\section{Pressure rise and the mean fluorine content of etch products}

Xenon difluoride vapour etches germanium by handing over its fluorine. In a closed chamber each consumed $\mathrm{XeF_2}$ molecule leaves one xenon atom in the gas, and its two fluorine atoms leave the surface within germanium fluoride molecules. The number of gas particles therefore rises, and the rise depends on how many fluorine atoms each product molecule carries. This section derives the relation
\begin{equation}
\frac{P_{\mathrm{final}}}{P_{\mathrm{initial}}}=1+\frac{2}{f},
\end{equation}
where $f$ is the mean number of fluorine atoms per fluoride molecule.

\subsection{Premises and conventions}

The derivation uses five premises.

\begin{enumerate}
\item The chamber is closed. The volume $V$ open to the gas is taken as equal at the initial and the final reading.
\item The gas has the same uniform temperature $T$ at both readings.
\item The gas obeys the ideal-gas law at both readings.
\item At the initial reading the gas consists of $N_0$ molecules of $\mathrm{XeF_2}$. Neither the solid nor the walls hold fluorine or xenon.
\item At the final reading no $\mathrm{XeF_2}$ is left. All xenon is present as free atoms in the gas, and all fluorine is bound in gaseous germanium fluoride molecules.
\end{enumerate}

Premise 5 implies that the chamber holds enough germanium to take up all the fluorine. Premise 2 concerns the two readings, so the temperature may vary between them.

The pressures at the two readings are $P_0$ and $P_{\mathrm f}$, and their ratio is
\begin{equation}
r=\frac{P_{\mathrm f}}{P_0}.
\end{equation}
The fluoride species are labelled by $j$. A molecule of species $j$ contains $a_j\ge 1$ fluorine atoms and $g_j\ge 1$ germanium atoms, and $N_j$ such molecules are present at the end. Their total number is
\begin{equation}
N_{\mathrm{fl}}=\sum_j N_j .
\end{equation}
The mean fluorine content is the average over molecules,
\begin{equation}
f=\frac{\sum_j a_jN_j}{\sum_j N_j}.
\end{equation}
The mean germanium content $g$ is defined in the same way, with $g_j$ in place of $a_j$.

\subsection{Derivation of the rule}

\paragraph{Step 1: xenon balance.} Each initial molecule contains one xenon atom. No xenon enters or leaves, and at the end all of it is atomic gas. Hence
\begin{equation}
N_{\mathrm{Xe}}=N_0 .
\end{equation}
The xenon atoms replace the consumed $\mathrm{XeF_2}$ molecules one for one. Taken alone, this replacement leaves the particle number unchanged.

\paragraph{Step 2: fluorine balance.} The initial gas contains $2N_0$ fluorine atoms. By premise 5 all of them are in fluoride molecules at the end, so
\begin{equation}
\sum_j a_jN_j=2N_0 .
\end{equation}
By the definition of $f$ the left side equals $fN_{\mathrm{fl}}$. Since every $a_j$ is at least 1, $f$ is positive and division by it is allowed:
\begin{equation}
N_{\mathrm{fl}}=\frac{2N_0}{f}.
\end{equation}

\paragraph{Step 3: total particle number.} The final gas consists of xenon atoms and fluoride molecules. Adding the results of steps 1 and 2 gives
\begin{equation}
N_{\mathrm f}=N_{\mathrm{Xe}}+N_{\mathrm{fl}}=N_0\left(1+\frac{2}{f}\right).
\end{equation}

\paragraph{Step 4: from numbers to pressures.} The pressure of an ideal gas mixture depends on the total number of particles and not on their kind. At the two readings
\begin{equation}
P_0V=N_0k_{\mathrm B}T,\qquad P_{\mathrm f}V=N_{\mathrm f}k_{\mathrm B}T .
\end{equation}
Dividing the second equation by the first removes $V$, $T$ and $k_{\mathrm B}$:
\begin{equation}
r=\frac{P_{\mathrm f}}{P_0}=\frac{N_{\mathrm f}}{N_0}=1+\frac{2}{f}.
\end{equation}
This is the pressure-rise rule. Solving it for $f$ yields
\begin{equation}
f=\frac{2}{r-1}=\frac{2P_0}{P_{\mathrm f}-P_0}.
\end{equation}
Two pressure readings thus determine the mean fluorine content, without knowledge of the volume, the temperature or the etched area.

\paragraph{Germanium tetrafluoride.} If $\mathrm{GeF_4}$ is the sole fluoride, then $f=4$ and
\begin{equation}
r=1+\frac{2}{4}=\frac{3}{2}.
\end{equation}
The corresponding reaction is
\begin{equation}
2\,\mathrm{XeF_2(g)}+\mathrm{Ge(s)}\longrightarrow 2\,\mathrm{Xe(g)}+\mathrm{GeF_4(g)} .
\end{equation}
Two gas particles become three, in agreement with the ratio.

\subsection{What the mean does and does not determine}

The average in the rule gives every molecule the same weight. A different average results if every fluorine atom has the same weight. Let
\begin{equation}
\varphi_j=\frac{a_jN_j}{2N_0},\qquad \sum_j\varphi_j=1,
\end{equation}
be the share of the fluorine that ends in species $j$. Then $N_j=2N_0\varphi_j/a_j$. Summing over $j$ and comparing with $N_{\mathrm{fl}}=2N_0/f$ gives
\begin{equation}
\frac{1}{f}=\sum_j\frac{\varphi_j}{a_j}.
\end{equation}
In terms of fluorine shares, $f$ is a harmonic mean. The Cauchy--Schwarz inequality gives
\begin{equation}
\left(\sum_j\frac{\varphi_j}{a_j}\right)\left(\sum_j\varphi_ja_j\right)\ge\left(\sum_j\varphi_j\right)^2=1,
\end{equation}
and therefore
\begin{equation}
f\le\sum_j\varphi_ja_j .
\end{equation}

As an example, let half of the fluorine end in molecules with two fluorine atoms and half in molecules with four. Then
\begin{equation}
\frac1f=\frac12\cdot\frac12+\frac12\cdot\frac14=\frac38,\qquad f=\frac83,\qquad r=\frac74 .
\end{equation}
The fluorine-weighted arithmetic mean would be 3, and its insertion into the rule would give the wrong ratio $5/3$.

A bound follows if no product molecule carries more than four fluorine atoms. In that case $f\le4$, and the rule requires
\begin{equation}
r\ge\frac32 .
\end{equation}
Equality means that the mean of the non-negative numbers $4-a_j$ vanishes. Every molecule present then has $a_j=4$. If molecules with more than four fluorine atoms are admitted, this conclusion is lost: equal numbers of molecules with two and with six fluorine atoms also have $f=4$.

For a mixture in which a fraction $y$ of the fluoride molecules carries two fluorine atoms and the rest carries four,
\begin{equation}
f=2y+4(1-y)=4-2y .
\end{equation}
Inserting this into the rule and solving for $y$ gives
\begin{equation}
r=1+\frac{1}{2-y},\qquad y=2-\frac{1}{r-1}.
\end{equation}
With the two species specified in advance, the pressure ratio fixes their proportions.

\subsection{The pressure during the reaction}

Let $\xi$ be the fraction of the initial $\mathrm{XeF_2}$ that has been consumed. For this subsection two premises are added: the gas is at temperature $T$ throughout, and the products of each consumed portion appear in the gas at once and remain unchanged. Let $a(\xi)$ be the mean fluorine content of the molecules formed while the consumed fraction grows from $\xi$ to $\xi+d\xi$.

In this interval $N_0\,d\xi$ molecules of $\mathrm{XeF_2}$ disappear, $N_0\,d\xi$ xenon atoms appear, and $2N_0\,d\xi/a(\xi)$ fluoride molecules appear. The first two contributions cancel, so
\begin{equation}
\frac{dN}{d\xi}=\frac{2N_0}{a(\xi)} .
\end{equation}
Integration from the start, followed by the ideal-gas law, gives
\begin{equation}
\frac{P(\xi)}{P_0}=1+2\int_0^{\xi}\frac{d\xi'}{a(\xi')} .
\end{equation}
At $\xi=1$ comparison with the pressure-rise rule yields
\begin{equation}
\frac1f=\int_0^1\frac{d\xi}{a(\xi)} .
\end{equation}
This is the continuous form of the harmonic mean. If $a$ changes linearly from $a_1$ to a different value $a_2$, the integral is elementary and
\begin{equation}
f=\frac{a_2-a_1}{\ln(a_2/a_1)} .
\end{equation}

If $a(\xi)=f$ is constant, the pressure rises linearly with $\xi$. Suppose in addition that the consumption is of first order with rate constant $k$, so that $\xi=1-e^{-kt}$. Then
\begin{equation}
\frac{P(t)}{P_0}=1+\frac{2}{f}\left(1-e^{-kt}\right).
\end{equation}
The rate constant sets the time scale. The limit $t\to\infty$ is $1+2/f$ for every $k>0$.

\subsection{Effect of relaxed premises}

Premises 4 and 5 can be relaxed within the same particle count. Let the initial gas contain $N_{\mathrm i}$ particles, of which a fraction $x$ is $\mathrm{XeF_2}$ and the rest is an unreactive gas. Let a fraction $\xi$ of the $\mathrm{XeF_2}$ be consumed, with all its xenon released to the gas. Of the fluorine from the consumed molecules, let a fraction $s$ remain bound on solid surfaces. The symbol $f$ still denotes the mean over the gaseous fluoride molecules.

The final gas then contains four groups of particles: the unreactive gas, the unconsumed $\mathrm{XeF_2}$, the xenon and the fluorides. In this order,
\begin{equation}
\frac{N_{\mathrm f}}{N_{\mathrm i}}=(1-x)+x(1-\xi)+x\xi+\frac{2x\xi(1-s)}{f}.
\end{equation}
The first three terms add up to 1. With premises 1 to 3 retained,
\begin{equation}
r=1+\frac{2q}{f},\qquad q=x\xi(1-s).
\end{equation}
If the simple rule is applied to such a reading, it returns an apparent value
\begin{equation}
f^{*}=\frac{2}{r-1}=\frac{f}{q}.
\end{equation}
Each factor of $q$ lies between 0 and 1. For $q>0$ it follows that $f^{*}\ge f$: dilution, incomplete consumption and retained fluorine all shift the apparent fluorine content upwards. Their effects cannot be separated by the two pressures, since these determine the quotient $q/f$ alone.

Which fluorine content belongs to a given pressure ratio when $q$ is not known? The plot shows $r=1+2q/f$ against $f$ for three fixed values of $q$, with the ratio $3/2$ marked. The marked line meets the curves at $f=4$ for $q=1$, at $f=3$ for $q=3/4$ and at $f=2$ for $q=1/2$, whereas the simple rule returns 4 in all three cases.

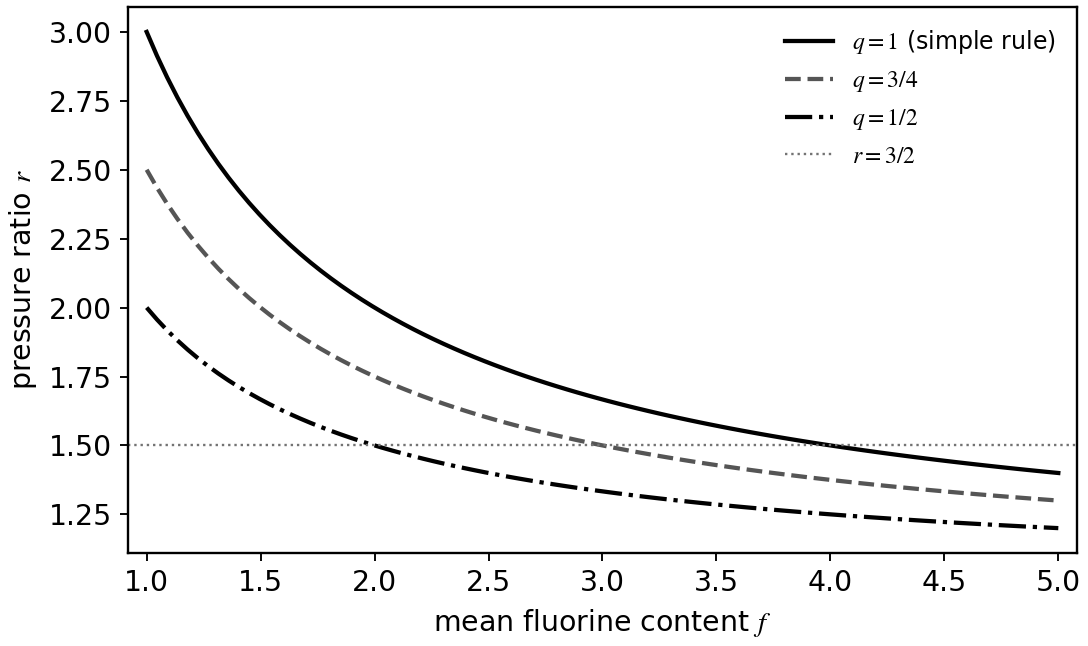

\subsection{Germanium removed from the solid}

Under the original five premises the same readings also count the removed germanium. The fluorides contain $gN_{\mathrm{fl}}$ germanium atoms, all of which come from the solid. With the result of step 2,
\begin{equation}
N_{\mathrm{Ge}}=gN_{\mathrm{fl}}=\frac{2g}{f}N_0 .
\end{equation}
Since $N_{\mathrm{fl}}=N_{\mathrm f}-N_0$, the ideal-gas law turns this into
\begin{equation}
N_{\mathrm{Ge}}=g\,\frac{(P_{\mathrm f}-P_0)V}{k_{\mathrm B}T}.
\end{equation}
If every product molecule contains one germanium atom, then $g=1$ and the number of added gas particles equals the number of etched atoms.

A mass balance confirms the count. With atomic masses $m_{\mathrm{Xe}}$, $m_{\mathrm F}$ and $m_{\mathrm{Ge}}$, the gain in gas mass per initial molecule is
\begin{equation}
m_{\mathrm{Xe}}+\frac{2}{f}\left(g\,m_{\mathrm{Ge}}+f\,m_{\mathrm F}\right)-\left(m_{\mathrm{Xe}}+2m_{\mathrm F}\right)=\frac{2g}{f}\,m_{\mathrm{Ge}} .
\end{equation}
This equals the mass lost by the solid per initial molecule.

\subsection{Uncertainty of the inferred fluorine content}

Let both pressure readings have independent errors with the same standard uncertainty $u$. First-order propagation requires the derivatives of $f=2P_0/(P_{\mathrm f}-P_0)$:
\begin{equation}
\frac{\partial f}{\partial P_{\mathrm f}}=-\frac{2P_0}{(P_{\mathrm f}-P_0)^2},\qquad
\frac{\partial f}{\partial P_0}=\frac{2P_{\mathrm f}}{(P_{\mathrm f}-P_0)^2}.
\end{equation}
The squares of the two contributions add, which gives
\begin{equation}
u_f=\frac{2u\sqrt{P_0^2+P_{\mathrm f}^2}}{(P_{\mathrm f}-P_0)^2}.
\end{equation}
Substitution of $P_{\mathrm f}=P_0(1+2/f)$ and $P_{\mathrm f}-P_0=2P_0/f$ yields
\begin{equation}
u_f=\frac{f^2}{2}\,\frac{u}{P_0}\sqrt{1+\left(1+\frac2f\right)^2}.
\end{equation}
At fixed $f$ and $u$, the uncertainty is inversely proportional to the initial pressure.

\subsection{Numerical illustration: germanium giving $\mathrm{GeF_4}$}

A closed chamber with a gas volume of 1000 cm$^3$ contains germanium and $\mathrm{XeF_2}$ vapour at 200 Pa and 300 K. The five premises are taken to hold, with $\mathrm{GeF_4}$ as the sole fluoride. The initial number of $\mathrm{XeF_2}$ molecules is
\begin{equation}
N_0=\frac{P_0V}{k_{\mathrm B}T},
\end{equation}
which evaluates to 4.83 × 10¹⁹. With $f=4$ the rule predicts a final pressure of 300 Pa.

Each $\mathrm{GeF_4}$ molecule contains one germanium atom, so the pressure rise corresponds to 2.41 × 10¹⁹ removed atoms, half the initial number of $\mathrm{XeF_2}$ molecules. With an atomic mass of 72.63 amu the solid loses 0.00291 g of germanium.

For an assumed standard uncertainty of 0.5 Pa in each reading, the propagation formula gives $u_f=$ 0.036. To see what this resolves, let an assumed fraction $y=$ 0.1 of the fluoride molecules carry two fluorine atoms instead of four. The mean content is then $f=$ 3.80, and the final pressure becomes 305.3 Pa. The change in $f$ exceeds three times the uncertainty found for pure $\mathrm{GeF_4}$, so in this model the two pressure readings distinguish the mixture from the pure tetrafluoride at that level.